**The result.** Two Majorana end modes of amplitude $\sin(kx)\,e^{-x/\xi}$ on a wire of length $L\gg\xi$ split the lowest states of even and odd fermion parity by an amount proportional to $e^{-L/\xi}\sin kL$. Each zero of the sine is a crossing at which the ground state changes parity.

### At "take a Kitaev chain": with which signs and premises?

Spinless fermions occupy sites $j=1,\dots,N$ of spacing $d$. The ends are open and the parameters are real and uniform:

$$H=-\mu\sum_{j=1}^{N}\left(c_j^\dagger c_j-\tfrac12\right)+\sum_{j=1}^{N-1}\left(-t\,c_j^\dagger c_{j+1}+\Delta\,c_jc_{j+1}+\text{h.c.}\right).$$

We require $0<\Delta<t$ and $|\mu|<2s$, where $s=\sqrt{t^2-\Delta^2}$. Then $0<r<1$ and $0<q<\pi$ can be defined by

$$r=\sqrt{\frac{t-\Delta}{t+\Delta}}\equiv e^{-d/\xi},\qquad \mu=-2s\cos q,\qquad q\equiv kd. \tag{1}$$

Write $c_j=(a_j+ib_j)/2$, with Hermitian operators $a_j,b_j$ that square to 1 and anticommute with one another. Substitution gives

$$c_j^\dagger c_j-\tfrac12=\tfrac i2a_jb_j,$$

$$c_j^\dagger c_{j+1}+\text{h.c.}=\tfrac i2(a_jb_{j+1}+a_{j+1}b_j),$$

$$c_jc_{j+1}+\text{h.c.}=\tfrac i2(a_jb_{j+1}-a_{j+1}b_j).$$

Since $t-\Delta=sr$ and $t+\Delta=s/r$, the Hamiltonian is $H=\frac i2\sum_{jl}a_jM_{jl}b_l$, with a real tridiagonal matrix:

$$M_{jj}=2s\cos q,\qquad M_{j,j+1}=-sr,\qquad M_{j+1,j}=-s/r. \tag{2}$$

### At "the splitting": between which two energies?

Take the singular value decomposition $M=U\,\mathrm{diag}(\varepsilon_n)\,V^T$, with $U,V$ orthogonal and $0\le\varepsilon_1\le\varepsilon_2\le\dots$ The combinations $a'=U^Ta$ and $b'=V^Tb$ obey the same algebra as $a$ and $b$. With $f_n=(a'_n+ib'_n)/2$,

$$H=\sum_n\varepsilon_n\left(f_n^\dagger f_n-\tfrac12\right).$$

The fermion parity is $P=\prod_j(1-2c_j^\dagger c_j)=\prod_j(-ia_jb_j)$. An orthogonal transformation multiplies the product of all the Majorana operators by its determinant, so

$$P=\det U\,\det V\,\prod_n(1-2f_n^\dagger f_n).$$

For $\det M\ne0$ the ground state has every $f_n$ empty, and its parity is $\det U\det V=\operatorname{sgn}\det M$. The lowest state of opposite parity has $f_1$ filled. We define the signed splitting as

$$\delta\equiv E_{\rm odd}-E_{\rm even}=\varepsilon_1\operatorname{sgn}\det M. \tag{3}$$

In this convention the two Bogoliubov–de Gennes levels $\pm\varepsilon_1$ lie $2|\delta|$ apart.

### At "each zero is a parity crossing": why not an avoided one?

Expanding $D_N=\det M$ along its last row gives

$$D_N=2s\cos q\,D_{N-1}-s^2D_{N-2},\qquad D_0=1,\quad D_1=2s\cos q.$$

The factor $r$ has cancelled between the two off-diagonals. The identity $2\cos q\,\sin nq=\sin(n+1)q+\sin(n-1)q$ then shows that

$$\det M=s^N\,\frac{\sin kL}{\sin q},\qquad L\equiv(N+1)d. \tag{4}$$

The determinant vanishes at

$$\mu_n=-2s\cos\frac{n\pi}{N+1},\qquad n=1,\dots,N. \tag{5}$$

These are $N$ distinct roots of a polynomial of degree $N$ in $\mu$, so each is simple and there are no others. At each root $\varepsilon_1=0$ and $\det M$ changes sign. By (3), the even and odd levels pass through each other. No assumption on $L/\xi$ has entered this argument.

### At "the end modes": why this amplitude, and why this length?

For real coefficients $u_j$ and $v_j$, the Majorana algebra gives

$$\Big[H,\sum_ju_ja_j\Big]=-i\sum_l(u^TM)_l\,b_l,\qquad \Big[H,\sum_lv_lb_l\Big]=i\sum_j(Mv)_j\,a_j.$$

A zero mode built from the $a_j$ therefore needs $u^TM=0$, which by (2) reads

$$2\cos q\,u_j-r\,u_{j-1}-r^{-1}u_{j+1}=0, \tag{6}$$

with $u_0=u_{N+1}=0$. The trial form $u_j=z^j$ gives $z=re^{\pm iq}$. The combination that vanishes at $j=0$, and its mirror image, are

$$u_j=r^j\sin qj,\qquad v_j=u_{N+1-j}.$$

With $x=jd$, the first is $\sin(kx)\,e^{-x/\xi}$. Reversing the order of the sites turns $M$ into $M^T$, so $v$ is the corresponding mode of the $b_j$ at the right end. The boundary conditions sit on the absent sites $0$ and $N+1$, whose distance is the length $L$ of (4).

### At "the modes overlap": where does the matrix element come from?

The vector $v$ satisfies $(Mv)_j=0$ in rows $2$ to $N$. Row 1 lacks the term $-(s/r)v_0$ that would complete the recursion, and $v_0=u_{N+1}$. With $e_1$ the unit vector on site 1,

$$Mv=\frac sr\,u_{N+1}\,e_1,\qquad w\equiv u^TMv=s\,e^{-L/\xi}\sin q\,\sin kL. \tag{7}$$

The coupling is thus set by the value that one mode takes at the far boundary, where it ought to vanish.

Let $Z=\sum_{j=1}^Nu_j^2$. The normalised modes are $\gamma_L=\sum_ju_ja_j/\sqrt Z$ and $\gamma_R=\sum_jv_jb_j/\sqrt Z$. Completing each to an orthonormal basis, we find that $H$ contains the term $\frac i2\delta_0\gamma_L\gamma_R$, with

$$\delta_0=w/Z. \tag{8}$$

By (4) and (7), $\delta_0$ has the sign of $\det M$, and hence that of $\delta$.

### At "project onto the two modes": with what error?

The residual $Mv$ is of the same order $r^N$ as $w$, so identifying $\delta_0$ with $\delta$ needs a proof. Take $\sin kL\neq0$ and define

$$B_{jl}=\frac{u_{l-j}}{s\sin q}\quad(l>j),\qquad B_{jl}=0\quad(l\le j).$$

Apply $M$ to column $l$ of $B$. By (6) everything cancels except for two contributions: $-1$ in row $l$, and $u_l/u_1$ in row 1 from the absent site 0. Hence $MB=e_1u^T/u_1-\mathbb 1$. Equation (7) says that $Mv=(w/u_1)e_1$, and so

$$M^{-1}=\frac{v\,u^T}{w}-B.$$

The matrix $B$ is a finite section of a convolution. By Parseval's theorem its operator norm is at most the largest modulus of the Fourier series of the kernel. That series is a sum of two geometric series:

$$\sum_{n\ge1}\frac{u_n\,e^{inp}}{s\sin q}=\frac{1}{\mu+2t\cos p-2i\Delta\sin p}.$$

Up to a sign, the denominator is the factor by which (2) multiplies a plane wave $e^{ipj}$ on an infinite chain. Its modulus is therefore the bulk quasiparticle energy $E(p)$, with

$$E(p)^2=4\Delta^2\sin^2q+4(s\cos p-t\cos q)^2.$$

The bulk gap $E_g=\min_pE(p)$ obeys $E_g\ge2\Delta\sin q$, with equality when $|\cos q|\le s/t$. We conclude that $\|B\|\le1/E_g$.

The matrix $vu^T/w$ has one nonzero singular value, $1/|\delta_0|$, while those of $M^{-1}$ are the $1/\varepsilon_n$. By Weyl's inequality, subtracting $B$ moves each singular value by at most $\|B\|$. Therefore

$$\left|\frac1\delta-\frac1{\delta_0}\right|\le\frac1{E_g},\qquad \varepsilon_n\ge E_g\quad(n\ge2). \tag{9}$$

At most one quasiparticle level lies inside the gap, and the error of the projection obeys $|\delta_0/\delta-1|\le|\delta_0|/E_g$.

### At "the prefactor": what does the normalisation supply?

Extend the sum $Z$ to infinity and use $\sin^2qj=(1-\cos2qj)/2$. The geometric series give

$$Z_\infty=\frac{r^2(1+r^2)\sin^2q}{(1-r^2)(1-2r^2\cos2q+r^4)}=\frac{t\,s^2\sin^2q}{\Delta\,(4t^2-\mu^2)}.$$

The second form uses $(1-r^2)/(1+r^2)=\Delta/t$ and $r^{-2}-2\cos2q+r^2=(4t^2-\mu^2)/s^2$, both of which follow from (1). The added tail obeys $Z_\infty-Z\le e^{-2L/\xi}/(1-r^2)$. Combining this with (9), we have $\delta=\delta_\infty\,[1+O(e^{-L/\xi})]$ for growing $L$ at fixed $t,\Delta,\mu$, where

$$\boxed{\;\delta_\infty=\frac{w}{Z_\infty}=\frac{\Delta\,(4t^2-\mu^2)}{t\,s\sin q}\;e^{-L/\xi}\sin kL\;} \tag{10}$$

The zeros of (10) are the parity crossings (5).

### At "the phase is $k_FL$": is $k$ the Fermi wave number?

Define $k_F$ from the band without pairing, $\mu=-2t\cos k_Fd$. Equation (1) gives $\Delta/t=\tanh(d/\xi)$ and $t/s=\cosh(d/\xi)$, so

$$\cos kd=\cosh(d/\xi)\,\cos k_Fd.$$

For a continuous wire, let $d\to0$ at fixed $k$, $\xi$, $L$ and band mass $m$, where $t=\hbar^2/(2md^2)$. The terms of order $d^2$ in the last relation give

$$k^2=k_F^2-\xi^{-2},$$

so real nonzero $k$ requires $k_F\xi>1$. In (10) we have $\Delta\simeq td/\xi$, $s\simeq t$, $\sin q\simeq kd$ and $4t^2-\mu^2\simeq4t^2k_F^2d^2$. The limit is

$$\delta_\infty=\frac{2\hbar^2k_F^2}{m\,k\,\xi}\,e^{-L/\xi}\sin kL. \tag{11}$$

Both error bounds survive the limit: $2\Delta\sin q$ tends to $\hbar^2k/(m\xi)$, and the bound on $1-Z/Z_\infty$ tends to $2(k_F/k)^2e^{-2L/\xi}$.

Replacing $k$ by $k_F$ in the prefactor requires $k_F\xi\gg1$. Replacing it in the phase is a separate step, because $(k_F-k)L=L/[\xi^2(k_F+k)]$. For $k_F\xi\gg1$ and $\xi\ll L\ll k_F\xi^2$, both changes are small, and

$$|\delta|\simeq\frac{2\hbar^2k_F}{m\xi}\,e^{-L/\xi}\,|\sin k_FL|,$$

with an error that is small compared with the envelope. The crossings themselves remain at $kL=n\pi$.

### At "for example": eight sites

Take $N=8$ and $\Delta/t$ = 0.3, so that $L=9d$. Then $s/t$ = 0.954, $r$ = 0.734, $\xi/d$ = 3.23 and $e^{-L/\xi}$ = 0.0617.

By (5), the eight parity crossings lie at $\mu/t$ = ±1.793, ±1.462, ±0.954 and ±0.331. Using the phase $k_FL$ would put each at a value of $|\mu|$ larger by the factor $t/s$ = 1.048. Below the lowest crossing $\det M>0$ and the ground state is even. The parity then alternates from one interval to the next.

The table takes four points between crossings, where $|\sin kL|=1$. At each of them $|\cos q|<s/t$, so $E_g=2\Delta\sin q$, and $|\delta_0|<E_g$. Equation (9) then confines $|\delta|$ between the two values $|\delta_0|/(1\pm|\delta_0|/E_g)$. The last column is (3), evaluated by numerical diagonalisation of the $8\times8$ matrix $M^TM$.

| $kL$ | $\mu/t$ | $\delta_\infty/t$ from (10) | $\delta_0/t$ from (8) | Bounds on $\lvert\delta\rvert/t$ | $\delta/t$ from (3) |
|---|---|---|---|---|---|
| $3\pi/2$ | −1.65 | −0.0493 | −0.0498 | 0.0427 to 0.0597 | −0.0504 |
| $5\pi/2$ | −1.23 | 0.0632 | 0.0637 | 0.0560 to 0.0740 | 0.0644 |
| $7\pi/2$ | −0.653 | −0.0738 | −0.0743 | 0.0657 to 0.0856 | −0.0752 |
| $9\pi/2$ | 0 | 0.0776 | 0.0782 | 0.0691 to 0.0899 | 0.0791 |

Each splitting lies within its bounds, and at $\mu=0$ the closed form (10) differs from the diagonalisation by 1.9 percent. The signs show the ground state to be odd, even, odd and even in turn, with one zero of $\sin kL$ between each row and the next.

As $\mu$ rises towards the band centre at fixed $N=8$ and $\Delta/t$ = 0.3, the splitting passes through zero four times, and the ground state is odd wherever $\delta<0$; the curves for $\mu>0$ are the mirror image. The closed form (10) has exactly the same zeros as the diagonalisation (3) and follows it closely between them.

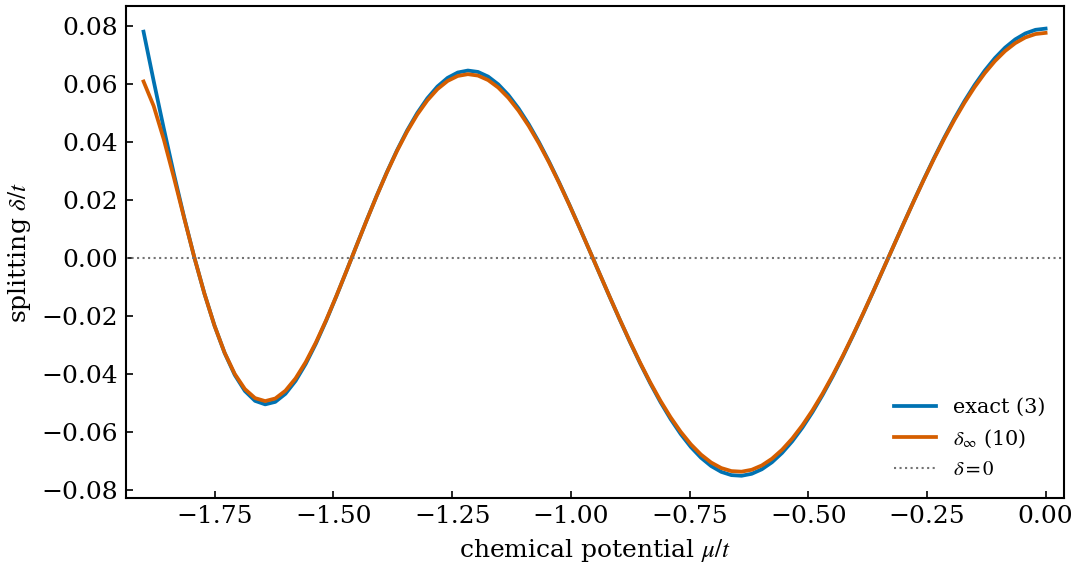

